\section*{Mean response of a multi-bit quanta sensor}

A pixel collects $K$ photoelectrons in one exposure. Take $K$ to be Poisson distributed with mean $H$, and write
\begin{equation}
p_k = \Pr(K=k) = e^{-H}\,\frac{H^k}{k!}.
\label{eq:poisson}
\end{equation}
The readout adds no noise and raises the output code by one per electron, starting from code 0 for an empty pixel. Counts above the full well $L$ are clipped, so the reading is $\min(K,L)$. The full well is matched to the largest code of the $n$-bit output. The task is to find the mean reading $M_L(H)$ and its slope for a one-bit pixel at $H=0.5$.

\subsection*{A wrong attempt}

\textbf{This attempt contains an error, and its answer is wrong.}

An $n$-bit output has $2^n$ codes, so the full well is
\begin{equation}
L = 2^n = 2 \qquad (n=1).
\label{eq:slip}
\end{equation}
The reading is 0 with probability $p_0$, 1 with probability $p_1$, and 2 otherwise. Hence
\begin{equation}
M_2 = p_1 + 2(1-p_0-p_1) = 2 - e^{-H}(2+H).
\label{eq:wrong}
\end{equation}
At $H=0.5$ this gives a mean reading of 0.484. The slope is $e^{-H}(1+H)$, which gives 0.910.

\subsection*{The symptom}

\emph{Pause and predict: what should the mean reading of a one-bit pixel approach when $H$ grows without bound? What does equation (\ref{eq:wrong}) approach?}

A one-bit reading is either 0 or 1, so its mean cannot exceed 1. In equation (\ref{eq:wrong}) the exponential term vanishes as $H\to\infty$, and
\begin{equation}
\lim_{H\to\infty} M_2 = 2 .
\end{equation}
The attempt therefore predicts a mean larger than the largest code. The value at $H=0.5$ does not reveal this by itself, because it lies below 1. The bright limit does.

\subsection*{The faulty line}

\emph{Pause and predict: which line let a reading of 2 into a one-bit output?}

It is equation (\ref{eq:slip}). The number of codes is indeed $2^n$, but one of them is code 0. The codes run from 0 to $2^n-1$, so the largest one is
\begin{equation}
L = 2^n-1 .
\label{eq:fullwell}
\end{equation}
One bit gives $L=1$. The averaging in equation (\ref{eq:wrong}) is correct for a pixel with full well 2, which is a different pixel.

\subsection*{The mended derivation}

Keep $L\geq 1$ general at first. Start from $L$ and subtract the shortfall, which is zero for $K\geq L$: the reading is $L$ when $K\geq L$, and $L-(L-K)$ when $K<L$. Averaging gives
\begin{equation}
M_L(H) = L-\sum_{k=0}^{L-1}(L-k)\,p_k .
\label{eq:mean}
\end{equation}

\emph{Pause and predict: the slope will turn out to be a probability. Of which event?}

Differentiating equation (\ref{eq:poisson}) gives $dp_k/dH=p_{k-1}-p_k$, with $p_{-1}=0$. Insert this into equation (\ref{eq:mean}) and shift the index in the sum containing $p_{k-1}$:
\begin{equation}
\frac{dM_L}{dH}
= \sum_{k=0}^{L-1}(L-k)\,p_k-\sum_{k=0}^{L-1}(L-1-k)\,p_k .
\end{equation}
The shifted sum ends at $k=L-2$, but its upper limit can be written as $L-1$ because the added term is zero. The coefficients differ by one, so
\begin{equation}
\frac{dM_L}{dH}=\sum_{k=0}^{L-1}p_k=\Pr(K<L).
\label{eq:slope}
\end{equation}
An additional electron raises the reading if and only if fewer than $L$ electrons are already there.

Now set $L=1$:
\begin{equation}
M_1=1-e^{-H},\qquad \frac{dM_1}{dH}=e^{-H}.
\label{eq:onebit}
\end{equation}
At $H=0.5$ the mean reading is 0.393 and the slope is 0.607. As $H\to\infty$ the mean tends to 1, the largest code, and the symptom is gone.

The mean reading from the wrong attempt rises past the largest one-bit code at $H=1.15$, whereas the correct mean stays below that code. The figure plots both means, $M_2$ and $M_1$, against $H$, with the full well fixed at $L=2$ and $L=1$ respectively.

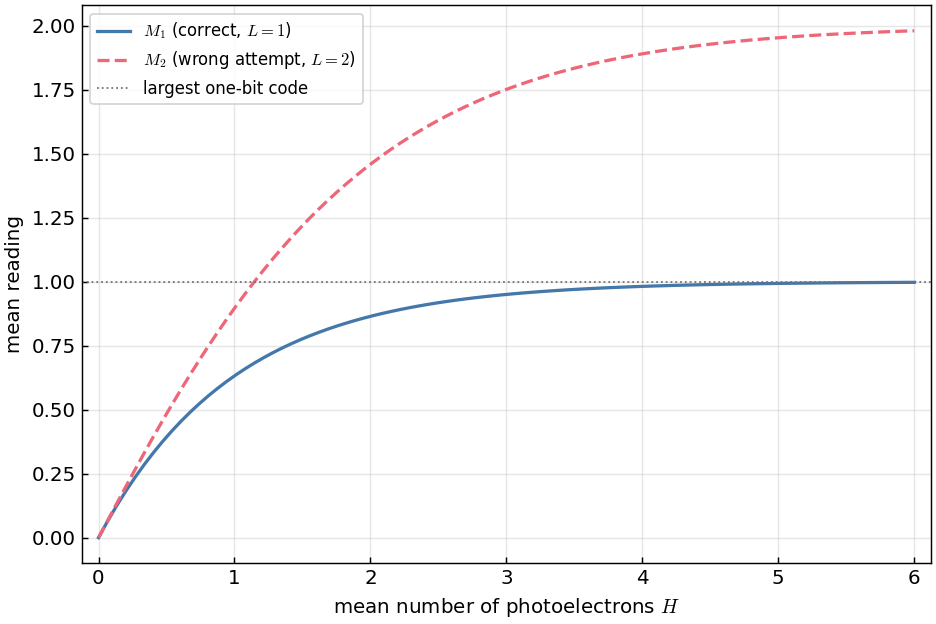

\subsection*{The size of the error}

\emph{Pause and predict: for which electron counts do the two choices of full well give different readings?}

The readings $\min(K,2)$ and $\min(K,1)$ agree for $K=0$ and $K=1$, and differ by one for every $K\geq 2$. The error in the mean is therefore
\begin{equation}
M_2-M_1=\Pr(K\geq 2)=1-e^{-H}(1+H).
\end{equation}
At $H=0.5$ it equals 0.0902, so the wrong mean is too high by 22.9\% of the correct one. The slope is too high by $p_1=He^{-H}$, which is 0.303. Relative to the correct slope $e^{-H}$, this excess is $H$ itself, or 50\%.

\emph{Last check: what error does the same slip cause for a two-bit output?}

The correct full well is 3 and the slip gives 4. The readings differ by one when $K\geq 4$, so the mean is too high by $\Pr(K\geq 4)$, which is 0.00175 at $H=0.5$. For $n$ bits the same argument gives an error of $\Pr(K\geq 2^n)$.